\textbf{Lecturer.} Take an Fe/MgO/Fe tunnel junction with its two electrodes at the same temperature $T$. Let $N_+$ electrons tunnel from left to right during a time $t$, and $N_-$ from right to left. We want all cumulants of the net number $n=N_+-N_-$.

Conventions first. The elementary charge is $e>0$, and the electrochemical potentials obey $\mu_L-\mu_R=eV$. The current $I$ is $e$ times the mean net number of electrons per unit time going from left to right, so the conventional current for $I>0$ runs from right to left. The generating function and the cumulants $C_m$ are defined by
\begin{equation}
Z(\chi)=\left\langle e^{i\chi n}\right\rangle ,\qquad
\ln Z(\chi)=\sum_{m=1}^{\infty}\frac{(i\chi)^m}{m!}\,C_m ,
\label{def}
\end{equation}
with the branch of the logarithm that is continuous in $\chi$ and vanishes at $\chi=0$.

\textbf{Student.} And the physics?

\textbf{Lecturer.} Three premises:
\begin{enumerate}
\item The electrodes are reservoirs. Their occupations are Fermi functions $f_L(E)$ and $f_R(E)$, whatever has tunnelled before, and $V$ is held fixed.
\item Tunnelling is elastic and weak, so its rates follow from Fermi's golden rule.
\item Events in disjoint time intervals are independent. In a short interval $\delta t$ one forward event has probability $G_+\delta t$, one backward event has probability $G_-\delta t$, and two or more events have a probability that vanishes faster than $\delta t$.
\end{enumerate}

\textbf{Student.} I object to the third. Electrons are fermions. One that has just tunnelled occupies a state that the next one cannot enter.

\textbf{Lecturer.} The first premise answers that. The occupations return to $f_L$ and $f_R$ before the next event, so the rates carry no memory. Pauli blocking then sits inside the constant rates, as factors $1-f$.

\textbf{Student.} Fine. How do you get $Z$ from this?

\textbf{Lecturer.} Cut $t$ into $M$ equal slices. In one slice $n$ changes by $+1$ with probability $G_+t/M$, by $-1$ with probability $G_-t/M$, and otherwise stays put, up to terms that vanish faster than $1/M$. The average of $e^{i\chi\,\delta n}$ over one slice is therefore
\begin{equation}
1+\frac{t}{M}\lambda(\chi)+o(1/M),\qquad
\lambda(\chi)=G_+\left(e^{i\chi}-1\right)+G_-\left(e^{-i\chi}-1\right).
\end{equation}
The $-1$ in each bracket comes from the reduced probability that nothing happens. The slices are independent, so their averages multiply:
\begin{equation}
Z(\chi)=\lim_{M\to\infty}\left[1+\frac{t\lambda(\chi)}{M}+o(1/M)\right]^M=e^{t\lambda(\chi)} .
\end{equation}
Taking the logarithm gives
\begin{equation}
\ln Z(\chi)=t\left[G_+\left(e^{i\chi}-1\right)+G_-\left(e^{-i\chi}-1\right)\right].
\label{cgf}
\end{equation}

\textbf{Student.} Now I would guess that backward events cancel forward ones, in the noise as well as in the current.

\textbf{Lecturer.} Expand the exponentials and see:
\begin{equation}
\ln Z(\chi)=\sum_{m=1}^{\infty}\frac{(i\chi)^m}{m!}\,t\left[G_++(-1)^mG_-\right].
\end{equation}
Comparison with \eqref{def} gives
\begin{equation}
C_m=t\left[G_++(-1)^mG_-\right].
\label{cm}
\end{equation}
A backward event contributes $(-1)^m$. It subtracts when $m$ is odd and adds when $m$ is even. For $m=2$ this is the rule that the variance of a difference of independent variables is the sum of their variances.

\textbf{Student.} So the odd cumulants are all the same number?

\textbf{Lecturer.} Yes. The first one is the mean, $C_1=t(G_+-G_-)=It/e$, and \eqref{cm} gives the same expression for every odd $m$:
\begin{equation}
C_m=\frac{It}{e}\qquad (m\ \text{odd}).
\label{odd}
\end{equation}

\textbf{Student.} That cannot hold for the charge. The units of its cumulants differ.

\textbf{Lecturer.} The equality is for the number $n$. The transferred charge $en$ has cumulants $e^mC_m$.

\textbf{Student.} I have another worry. A sum of many independent events should become Gaussian, and a Gaussian has no cumulants beyond the second. Yours all grow with $t$.

\textbf{Lecturer.} Rescale before you compare shapes. The variable $(n-C_1)/\sqrt{C_2}$ has cumulants $C_m/C_2^{m/2}$ for $m\ge 2$. Since every $C_m$ is proportional to $t$, these scale as $t^{1-m/2}$ and vanish for $m>2$ as $t\to\infty$. The rescaled distribution does become Gaussian, while the $C_m$ themselves stay as in \eqref{cm}.

\textbf{Student.} The even cumulants need $G_++G_-$, and the current gives me the difference. What fixes the sum?

\textbf{Lecturer.} The ratio of the rates. Let $l$ and $r$ label states of the left and right electrode, and let $H_T$ be the tunnelling Hamiltonian. Define
\begin{equation}
\gamma(E)=\frac{2\pi}{\hbar}\sum_{l,r}\left|\langle r|H_T|l\rangle\right|^2\delta(E-E_l)\,\delta(E-E_r).
\end{equation}
The golden rule, with an occupied initial state and an empty final state, gives
\begin{equation}
G_+=\int dE\,\gamma(E)\,f_L(1-f_R),\qquad
G_-=\int dE\,\gamma(E)\,f_R(1-f_L).
\label{rates}
\end{equation}
The same $\gamma(E)$ appears in both, because $H_T$ is Hermitian and hence $|\langle r|H_T|l\rangle|=|\langle l|H_T|r\rangle|$.

\textbf{Student.} But these electrodes are iron. Its compiled Curie temperature is 1043 K (Marian Arale Brännvall 2024), so at 300 K both are ferromagnetic. Surely the two spins tunnel differently.

\textbf{Lecturer.} They may. The labels $l$ and $r$ include spin, so $\gamma(E)$ sums over all spin channels, with the magnetisations held fixed. The Fermi functions depend on energy and not on spin, so the next step is untouched. A Fermi function satisfies $f/(1-f)=e^{-(E-\mu)/k_BT}$. Dividing this relation for the left electrode by that for the right gives
\begin{equation}
f_L(1-f_R)=e^{u}f_R(1-f_L),\qquad u=\frac{eV}{k_BT}.
\end{equation}
The factor $e^u$ does not depend on $E$. It comes out of the integral in \eqref{rates}, whatever the shape of $\gamma(E)$:
\begin{equation}
\frac{G_+}{G_-}=e^{eV/k_BT}.
\label{db}
\end{equation}

\textbf{Student.} Then I can finish. For $V\neq0$,
\begin{equation}
\frac{G_++G_-}{G_+-G_-}=\frac{e^u+1}{e^u-1}
=\frac{e^{u/2}+e^{-u/2}}{e^{u/2}-e^{-u/2}}=\coth\frac u2 ,
\end{equation}
and since $t(G_+-G_-)=It/e$,
\begin{equation}
C_m=\frac{It}{e}\coth\frac{eV}{2k_BT}\qquad(m\ \text{even}).
\label{even}
\end{equation}
But this breaks down at $V=0$, where the hyperbolic cotangent diverges.

\textbf{Lecturer.} The current vanishes there too, so take the product. Suppose $I/V$ tends to a finite conductance $g$ as $V\to0$. Since $u\coth(u/2)\to2$,
\begin{equation}
C_m\to\frac{2gk_BT\,t}{e^2}\qquad(m\ \text{even},\ V\to0).
\label{zero}
\end{equation}
The odd cumulants go to zero. Forward and backward events are then equally frequent, and they still fluctuate.

\textbf{Student.} And at large bias?

\textbf{Lecturer.} Equation \eqref{cm} shows that an even cumulant exceeds an odd one by $2G_-t$. Combining $I/e=G_+-G_-$ with \eqref{db} gives the separate rates
\begin{equation}
G_+=\frac{I/e}{1-e^{-u}},\qquad G_-=\frac{I/e}{e^{u}-1}.
\label{sep}
\end{equation}
For $u\to\infty$ the ratio $G_-/G_+$ goes to zero, $\coth(u/2)\to1$, and all cumulants approach $It/e$. This is the Poisson distribution of forward events alone.

\textbf{Student.} Let me see numbers for both regimes.

\textbf{Lecturer.} Take $T=$ 300 K and a counting time of 1 ns. For a model Fe/MgO/Fe junction I assume the same ratio $g=I/V=$ 1 nA/mV at both biases and in the limit $V\to0$. Equations \eqref{odd}, \eqref{even} and \eqref{sep} then give:

\begin{center}
\begin{tabular}{lrr}
\hline
Bias $V$ (mV) & 5 & 200 \\
\hline
$eV/k_BT$ & 0.193 & 7.74 \\
Mean forward number $G_+t$ & 177.5 & 1248.8 \\
Mean backward number $G_-t$ & 146.3 & 0.5 \\
Each odd cumulant & 31.2 & 1248.3 \\
Each even cumulant & 323.7 & 1249.4 \\
Even/odd $=\coth(eV/2k_BT)$ & 10.373 & 1.0009 \\
\hline
\end{tabular}
\end{center}

\textbf{Student.} At the lower bias the even cumulants are far larger than the odd ones.

\textbf{Lecturer.} Traffic in both directions produces them. Equation \eqref{zero} gives 322.7 at zero bias, within one per cent of the value at 5 mV. At 200 mV fewer than one electron returns on average during the counting time, and the even and odd cumulants agree to within one part in a thousand.

The even cumulants level off towards low bias while the odd ones keep falling, and at high bias the two curves merge. Both are plotted against $V$ for $T=$ 300 K and a counting time of 1 ns, with the ratio $I/V=$ 1 nA/mV now assumed over the whole range.

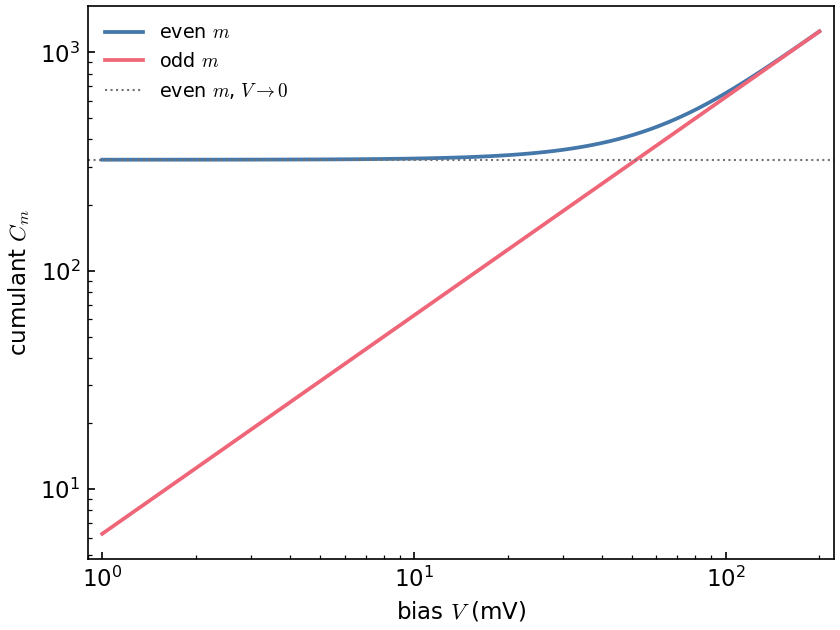

